Many-body cluster expansion of a square-root bond energy

A cluster expansion writes the energy of a group of atoms as a sum of one-body, two-body, three-body and higher terms. The energies of the subgroups fix these terms uniquely. For an atom whose bond energy is proportional to the square root of its number of neighbours z, the terms alternate in sign and shrink so slowly that their totals grow up to an order near z/2. The expansion is a finite sum that reproduces the energy, and every earlier cutoff leaves an error with a calculable lower bound.

1. Premises and conventions

Take a finite collection of labelled atoms at fixed positions. The letters S, T and U denote subsets of the collection, and |S| is the number of atoms in S. The notation T ⊆ S includes both the empty set ∅ and S itself. The symbol Σ[…] is a sum over the range in the brackets, C(n,k) = n!/(k!(n−k)!) is the binomial coefficient, and ln is the natural logarithm. A negative energy means binding.

Premise 1. Every subset T has one energy E(T). It is the energy of the atoms of T, held at their positions, when all other atoms are removed. The empty set has E(∅) = 0.

Premise 2. A cluster term V(T) depends on the atoms of T and on no others, and the same terms must serve for every subset:

E(S) = Σ[T ⊆ S] V(T)   for every S.   (1)

A term with |T| = n is called an n-body term.

Premise 3. The positions decide whether two atoms are neighbours. The relation is mutual, and all neighbouring pairs are coupled with the same strength.

Premise 4. An atom with z neighbours present has the site energy

ε(z) = −h√z,   (2)

and E(T) is the sum of the site energies of the atoms in T. The constant h is a positive energy, the same for every atom and every z. An isolated atom therefore has zero energy.

Equation (2) follows from a tight-binding model with a fixed band shape and a fixed filling. Give each atom one orbital, take the orbitals orthonormal, set the on-site energies to zero, and let the Hamiltonian H have the matrix element β between neighbours. The local density of states on atom i then has mean Hᵢᵢ = 0. Its second moment is the diagonal element of H²,

Σ[j] Hᵢⱼ Hⱼᵢ = zβ²,

because each neighbour contributes β². Its root-mean-square width is thus w = |β|√z.

Now assume that the local density of states at energy ξ is g(ξ/w)/w, with one shape g of unit area, zero mean and unit variance for all atoms. Assume also that it is partly filled, up to the same reduced energy x₀ on every atom. With two spin directions and x = ξ/w, the bond energy of the atom is

2w ∫ x g(x) dx,   with x running from −∞ to x₀.

The integral is negative, since it covers the lower part of a distribution of zero mean, and it does not depend on z. The bond energy is therefore a negative constant times √z, which is (2).

2. The unique n-body term

Premises 1 and 2 alone give the inclusion-exclusion formula

V(S) = Σ[T ⊆ S] (−1)^(|S|−|T|) E(T).   (3)

To prove that (3) satisfies (1), sum it over all subsets U of S and exchange the order of the two sums:

Σ[U ⊆ S] V(U) = Σ[T ⊆ S] E(T) Σ[T ⊆ U ⊆ S] (−1)^(|U|−|T|).

Fix T and put r = |S| − |T|. A set U between T and S is formed by adding l of the r remaining atoms to T, which can be done in C(r,l) ways. By the binomial theorem the inner sum is

Σ[l = 0…r] C(r,l) (−1)^l = (1 − 1)^r = 0   for r ≥ 1.

For r = 0 it consists of the single term 1. Every T other than S drops out, and the right-hand side equals E(S), as required.

To prove uniqueness, separate the term T = S in (1):

V(S) = E(S) − Σ[T ⊆ S, T ≠ S] V(T).

This fixes V(∅) = 0. If the terms of all sets with fewer than n atoms are fixed, it fixes the term of every set with n atoms. By induction (1) has one solution, and that solution is (3).

For one, two and three atoms, labelled 1, 2 and 3, the formula reads

V(1) = E(1),
V(1,2) = E(1,2) − E(1) − E(2),
V(1,2,3) = E(1,2,3) − E(1,2) − E(1,3) − E(2,3) + E(1) + E(2) + E(3).   (4)

Each term is the part of the energy of its set that the smaller clusters have not accounted for.

Equation (3) is linear in E, so the parts of an energy can be expanded separately and the results added. A pairwise repulsion added to the model is already of the form (1). By uniqueness it changes the two-body terms and leaves all other terms as they are. The results below for three or more bodies therefore hold with or without such a repulsion.

3. Cluster terms of the square-root model

By linearity it is enough to expand the contribution of one atom i, called the centre. Define eᵢ(T) as zero if i is not in T, and as −h√j if T contains i and j of its neighbours. Then E(T) is the sum of eᵢ(T) over all atoms i. Insert eᵢ in (3) and distinguish three cases.

First, S does not contain i. Then no subset of S contains i, and every term is zero.

Second, S contains i and some other atom b that is not a neighbour of i. The subsets of S fall into pairs that differ by the presence of b. The two members of a pair have the same eᵢ and opposite signs in (3), so the sum is zero.

Third, S consists of i and k of its neighbours. The subsets without i contribute nothing. There are C(k,j) subsets made of i and j neighbours, each with the energy −h√j and the sign (−1)^(k−j). The k-neighbour term is therefore

vₖ = −h dₖ,   dₖ = Σ[j = 0…k] (−1)^(k−j) C(k,j) √j.   (5)

Since the centre counts as a body, vₖ is a (k+1)-body term.

The number dₖ is a finite difference. The forward difference of a function f is Δf(j) = f(j+1) − f(j), that is, a shift by one step minus the identity. Raising this operator to the power k with the binomial theorem gives the sum in (5). Thus dₖ is the k-th forward difference of √j at j = 0. We have d₀ = 0, and the next values are

d₁ = 1,
d₂ = √2 − 2 = −0.586,
d₃ = √3 − 3√2 + 3 = 0.489,
d₄ = 2 − 4√3 + 6√2 − 4 = −0.443.

The full term of a set S with n ≥ 2 atoms collects one contribution from every atom that can act as its centre:

V(S) = c(S) vₙ₋₁,   (6)

where c(S) counts the atoms of S that are neighbours of all the other atoms of S.

A neighbouring pair has c = 2 and V = −2h. A chain of three atoms whose ends are not neighbours has c = 1 and V = (2 − √2)h. A triangle of mutual neighbours has c = 3 and V = 3(2 − √2)h. Equation (4) confirms the last value directly: the triangle has the energy −3√2 h, and subtracting its three pair energies of −2h each leaves (6 − 3√2)h.

Now let the centre have z neighbours. There are C(z,k) ways to choose k of them, and each choice carries the same term vₖ. Equation (1), applied to eᵢ, becomes

−h√z = Σ[k = 1…z] Wₖ,   Wₖ = C(z,k) vₖ.   (7)

We call Wₖ the order k of the expansion. The sum ends at k = z because no larger group of neighbours exists.

4. The signs of the terms

The sign of dₖ becomes visible once the alternating sum (5) is turned into an integral with a positive integrand. For j > 0, integration by parts and the Gamma-function value Γ(1/2) = √π give

∫₀^∞ (1 − e^(−jt)) t^(−3/2) dt = 2j ∫₀^∞ e^(−jt) t^(−1/2) dt = 2√(πj).

The boundary terms vanish, since (1 − e^(−jt))/√t tends to zero at both ends. Hence

√j = (1/(2√π)) ∫₀^∞ (1 − e^(−jt)) t^(−3/2) dt,   (8)

which also holds for j = 0, where both sides are zero.

Insert (8) in (5) and take the finite sum under the integral. For k ≥ 1 the constant 1 contributes (1 − 1)^k = 0. The exponentials contribute

−Σ[j = 0…k] (−1)^(k−j) C(k,j) e^(−jt) = −(e^(−t) − 1)^k.

Introduce the abbreviation u = 1 − e^(−t). For t > 0 it satisfies 0 < u < 1 and u < t. The last expression equals (−1)^(k−1) u^k, so

dₖ = (−1)^(k−1) aₖ,   aₖ = (1/(2√π)) ∫₀^∞ u^k t^(−3/2) dt.   (9)

The integral converges at small t because u < t, and at large t because u < 1. Its integrand is positive, so aₖ > 0. Raising k multiplies the integrand by u < 1, so aₖ₊₁ < aₖ.

The k-neighbour term is thus vₖ = (−1)^k h aₖ. It binds for odd k and repels for even k. Its magnitude falls with k, and it is not zero for any k ≥ 1.

5. How slowly the terms decrease

Integrate (9) by parts. The boundary terms contain u^k/√t and vanish at both ends, which leaves

aₖ = (1/√π) ∫₀^∞ pₖ(t) t^(−1/2) dt,   pₖ(t) = k u^(k−1) e^(−t).   (10)

The function pₖ is the derivative of u^k with respect to t. It is positive and integrates to 1, so it is a probability density, and √π aₖ is the average of t^(−1/2) with that density.

For a lower bound we need the mean of t. Integrate by parts once more, and change the variable with dt = du/(1 − u):

∫₀^∞ t pₖ(t) dt = ∫₀^∞ (1 − u^k) dt = ∫₀¹ (1 − u^k)/(1 − u) du.

The last integrand is the geometric sum 1 + u + … + u^(k−1). The mean is therefore the harmonic sum Lₖ = 1 + 1/2 + … + 1/k. Each term 1/l with l ≥ 2 is smaller than the integral of 1/x from l − 1 to l, so Lₖ ≤ 1 + ln k.

Jensen's inequality states that the average of a convex function is at least the value of that function at the mean. The function t^(−1/2) is convex for t > 0, and so

aₖ ≥ 1/√(π Lₖ) ≥ 1/√(π(1 + ln k)).   (11)

For an upper bound, split the integral (9) at any point τ > 0. Above τ use u^k < 1, so that this part of the integral is less than 2/√τ. Below τ use u < t for one factor of u. For each of the other k − 1 factors use u ≤ 1 − e^(−τ) ≤ exp(−e^(−τ)). This part is then less than 2√τ exp(−(k−1)e^(−τ)). Adding the two parts gives

aₖ < [1 + τ exp(−(k−1)e^(−τ))]/√(πτ).   (12)

Choose τ = θ ln k, with k ≥ 2 and a fixed θ between 0 and 1. Then (k−1)e^(−τ) = (k−1)/k^θ grows as a positive power of k, while τ grows logarithmically. The square bracket in (12) therefore tends to 1.

It follows that the upper limit of aₖ√(π ln k) for large k is at most 1/√θ. This holds for θ as close to 1 as we please, so the upper limit is at most 1. By (11) the lower limit is at least 1. Together these give

aₖ √(π ln k) → 1   as k → ∞.   (13)

The magnitude of the k-neighbour term thus approaches h/√(π ln k), which falls more slowly than any negative power of k. At k = 1000, the integral (10) gives aₖ = 0.208, and 1/√(π ln k) is 0.215.

6. Why the orders grow

The order Wₖ is the product of a slowly falling term and a multiplicity. To compare successive orders we need a bound on aₖ₊₁/aₖ. Subtract two neighbouring integrals (9) and use 1 − u = e^(−t):

aₖ − aₖ₊₁ = (1/(2√π)) ∫₀^∞ u^k e^(−t) t^(−3/2) dt.

Replacing one factor u by the larger t increases the integral and turns the integrand into pₖ(t) t^(−1/2)/k. By (10), aₖ − aₖ₊₁ < aₖ/(2k). Hence

1 − 1/(2k) < aₖ₊₁/aₖ < 1.   (14)

The multiplicities have the ratio C(z,k+1)/C(z,k) = (z − k)/(k + 1). For 1 ≤ k ≤ z − 1 the ratio of successive orders therefore obeys

[(z − k)/(k + 1)] [1 − 1/(2k)] < |Wₖ₊₁|/|Wₖ| < (z − k)/(k + 1).   (15)

If k ≤ (z − 3)/2, then z − k ≥ k + 3, and the left-hand side is at least

(k + 3)(2k − 1)/(2k(k + 1)) = 1 + 3(k − 1)/(2k(k + 1)) ≥ 1.

The next order is then larger in magnitude. If k ≥ (z − 1)/2, the right-hand side of (15) is at most 1, and the next order is smaller.

For z ≥ 3 these two statements locate the largest order. It lies at k = (z − 1)/2 for odd z, and at k = z/2 − 1 or k = z/2 for even z. Up to that point the growth in the number of clusters outweighs the decrease of the single term.

The orders must cancel one another to give (7). Since aₖ ≥ a(z), where a(z) denotes aₖ at k = z, and since the multiplicities add up to 2^z − 1, the sum of the magnitudes satisfies

A = Σ[k = 1…z] |Wₖ| ≥ h (2^z − 1) a(z).   (16)

By (11) this lower bound is at least h(2^z − 1)/√(π(1 + ln z)), whereas the signed sum has the magnitude h√z. If each coefficient vₖ carries an independent relative error of at most η, the error of the complete sum can reach ηA. It does so when all the errors have their full size and shift the energy in the same direction.

7. The error of a truncated expansion

Large orders of opposite sign could still leave a small remainder, so the remainder needs a bound of its own. Keep the orders up to m, with 1 ≤ m ≤ z − 1, which means keeping the terms with at most m + 1 bodies. Define the partial sum and its error by

Pₘ = Σ[k = 1…m] Wₖ,   Dₘ = Pₘ − ε(z) = −Σ[k = m+1…z] Wₖ.

By (7) and (9),

Dₘ = −(h/(2√π)) ∫₀^∞ Σ[k = m+1…z] C(z,k) (−u)^k t^(−3/2) dt.

The sum under the integral is what remains of the polynomial (1 − u)^z after its Taylor terms up to u^m are removed. The derivative of order m + 1 of (1 − s)^z is

(−1)^(m+1) [z!/(z − m − 1)!] (1 − s)^(z−m−1).

Taylor's theorem gives the remainder as the integral of this derivative times (u − s)^m/m!, taken over s from 0 to u. Since z!/(m!(z − m − 1)!) = z C(z−1,m), the remainder is (−1)^(m+1) ρₘ(u), with

ρₘ(u) = z C(z−1,m) ∫₀^u (u − s)^m (1 − s)^(z−m−1) ds.   (17)

The error becomes

Dₘ = (−1)^m (h/(2√π)) ∫₀^∞ ρₘ(u) t^(−3/2) dt.   (18)

The function ρₘ is positive for 0 < u < 1, so Dₘ has the sign (−1)^m. A cutoff at odd m binds too strongly, and a cutoff at even m gives an energy that is too high.

For a lower bound on ρₘ, substitute s = uy. The integral in (17) becomes

u^(m+1) ∫₀¹ (1 − y)^m (1 − uy)^(z−m−1) dy.

Because 1 − uy ≥ 1 − y, the integrand is at least (1 − y)^(z−1), whose integral is 1/z. Thus ρₘ ≥ C(z−1,m) u^(m+1).

For an upper bound, use u − s ≤ u(1 − s), which holds because us ≤ s. The integral in (17) is then at most u^m times the integral of (1 − s)^(z−1) from 0 to u, and that integral is less than 1/z. Thus ρₘ < C(z−1,m) u^m.

Insert both bounds in (18). The remaining integrals are those of (9), and the result is

h C(z−1,m) aₘ₊₁ ≤ |Dₘ| < h C(z−1,m) aₘ.   (19)

The truncation error is confined between two successive coefficients, each multiplied by the same binomial factor. Dividing by h√z and using (11) with m + 1 ≤ z gives a bound in elementary functions:

|Dₘ|/|ε(z)| ≥ C(z−1,m)/√(π z (1 + ln z)).   (20)

Three consequences follow.

First, no cutoff below z has an error smaller than h a(z), because C(z−1,m) ≥ 1 and aₘ₊₁ ≥ a(z). This smallest error occurs at m = z − 1, where the single last term is omitted. Any tolerance below h a(z) requires all z orders, up to the (z+1)-body term.

Second, at fixed m the factor C(z−1,m) is a polynomial of degree m in z. By (19) the relative error then lies, for large z, between two constant multiples of z^(m−1/2). A higher fixed cutoff makes the error grow faster with coordination.

Third, the errors of different atoms cannot cancel in the total energy of a structure. Dropping all terms with more than m + 1 bodies cuts every site at the same m. Sites with z ≤ m have no error, and all other sites have errors of the same sign (−1)^m.

8. Range of the result

Equation (3) holds for any energy that meets Premises 1 and 2. Equations (5) to (20) use Premises 3 and 4 as well: fixed positions, equal couplings, and the square-root law for every coordination down to zero.

The bounds concern the terms that satisfy (1) for every subset, including isolated atoms and pairs. A pair description that gives up this requirement is not subject to them. To construct one, replace (2) by its tangent at a reference coordination z₀ > 0:

ε_lin(z) = −(h/2)√z₀ − h z/(2√z₀).   (21)

Summed over the atoms, this is a constant per atom plus an energy −h/√z₀ per neighbouring pair, since each pair is counted from both ends. Subtracting (2) and completing the square gives

ε_lin(z) − ε(z) = −h (√z − √z₀)²/(2√z₀).   (22)

The error vanishes at z₀ and is of second order in z − z₀ near it. The pair energy in (21) depends on the chosen reference, however, and an isolated atom receives the energy −(h/2)√z₀ in place of zero. The tangent therefore violates (1) for a single atom and does not conflict with the uniqueness of (3).

9. Numerical illustration: an atom in an Au(111) surface

Model the gold surface as an ideal face-centred cubic lattice cut along a (111) plane, and count nearest neighbours as the neighbours of Premise 3. In units of half the cube edge, the 12 neighbour vectors of a bulk atom are (±1, ±1, 0), (±1, 0, ±1) and (0, ±1, ±1).

The height of a neighbour along the [111] direction is proportional to the sum of its three components. This sum is 0 for six vectors, +2 for three and −2 for three. The cut removes the three upper neighbours, so a surface atom has z = 9.

Take an assumed value h = 1.5 eV. The energies that follow are those of this model and are not measured properties of gold. All ratios of energies are independent of h. The site energy is

ε(9) = −3h = -4.50 eV.

The table lists, for each k, the multiplicity, the coefficient from (5) and (9), the order from (7), and the partial sum and error for a cutoff at m = k.

k | bodies | C(9,k) | aₖ | Wₖ (eV) | Pₖ (eV) | Dₖ (eV)
1 | 2 | 9 | 1.000 | -13.50 | -13.50 | -9.00
2 | 3 | 36 | 0.586 | 31.63 | 18.13 | 22.63
3 | 4 | 84 | 0.489 | -61.67 | -43.53 | -39.03
4 | 5 | 126 | 0.443 | 83.71 | 40.18 | 44.68
5 | 6 | 126 | 0.414 | -78.33 | -38.15 | -33.65
6 | 7 | 84 | 0.395 | 49.74 | 11.59 | 16.09
7 | 8 | 36 | 0.380 | -20.52 | -8.94 | -4.44
8 | 9 | 9 | 0.369 | 4.98 | -3.96 | 0.54
9 | 10 | 1 | 0.359 | -0.54 | -4.50 | 0

The last coefficient, a₉ = 0.359, is still more than a third of the first. It lies above the bound 1/√(π L₉) = 0.335 from (11), and the large-k form 1/√(π ln k) gives 0.381 at k = 9.

The pair terms alone give three times the correct site energy. Adding the three-body terms makes the energy positive, at 18.13 eV, so that truncation predicts no binding at all.

The largest order is k = (9 − 1)/2 = 4, as (15) requires, and it is 18.6 times the magnitude of the site energy. For a cutoff there, (19) places the error between 43.52 eV and 46.51 eV. The direct sum gives 44.68 eV.

The magnitudes of the 511 cluster terms add up to A = 345 eV, which is 76.6 times the magnitude of their signed sum. A relative error of up to 1 % in each coefficient can thus shift the complete sum by 3.45 eV.

The tangent (21), taken at the bulk coordination z₀ = 12, gives -4.55 eV for the surface atom, an error of 1.04 %. It also assigns -2.60 eV to an isolated atom, whose energy in the model is zero.

In the cluster expansion, every cutoff from m = 1 to m = 6 has an error larger than the magnitude of the site energy itself. The error is 98.6 % at m = 7 and still 12.0 % at m = 8. The site energy of -4.50 eV is recovered when the ten-body term, formed by the atom and all nine of its neighbours, is included.

The truncation error |Dₘ| is plotted on a logarithmic scale against the cutoff m for z = 9 and h = 1.5 eV, together with the two bounds (19), which are continued smoothly between the integers. It rises to 44.68 eV at m = 4 and first drops below the magnitude of the site energy, the horizontal line, at m = 7. The bounds enclose it at every cutoff, and at m = 8 it equals the lower one.

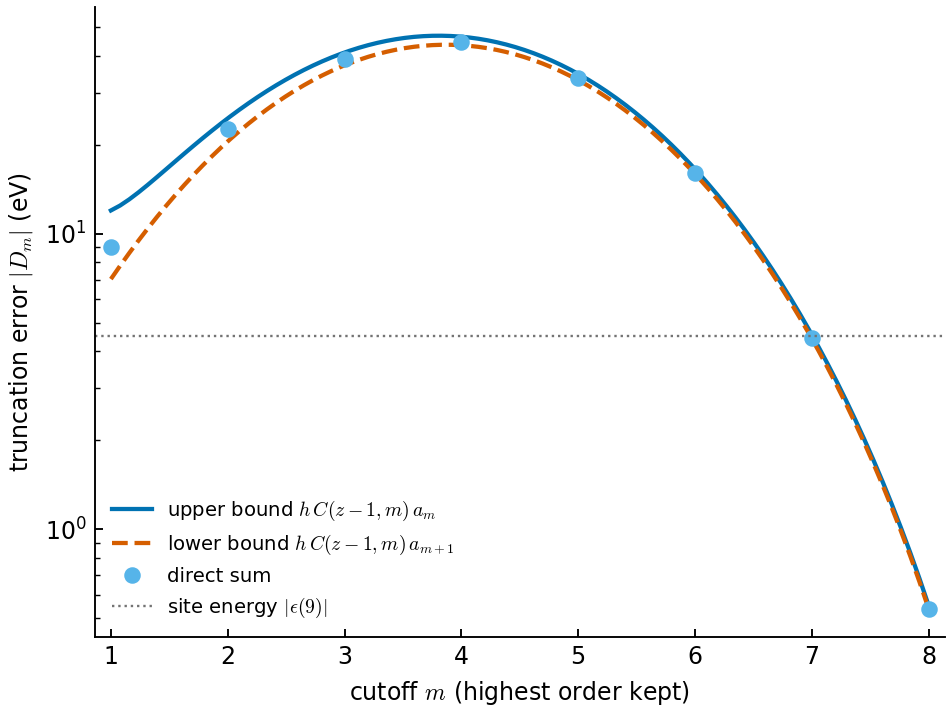

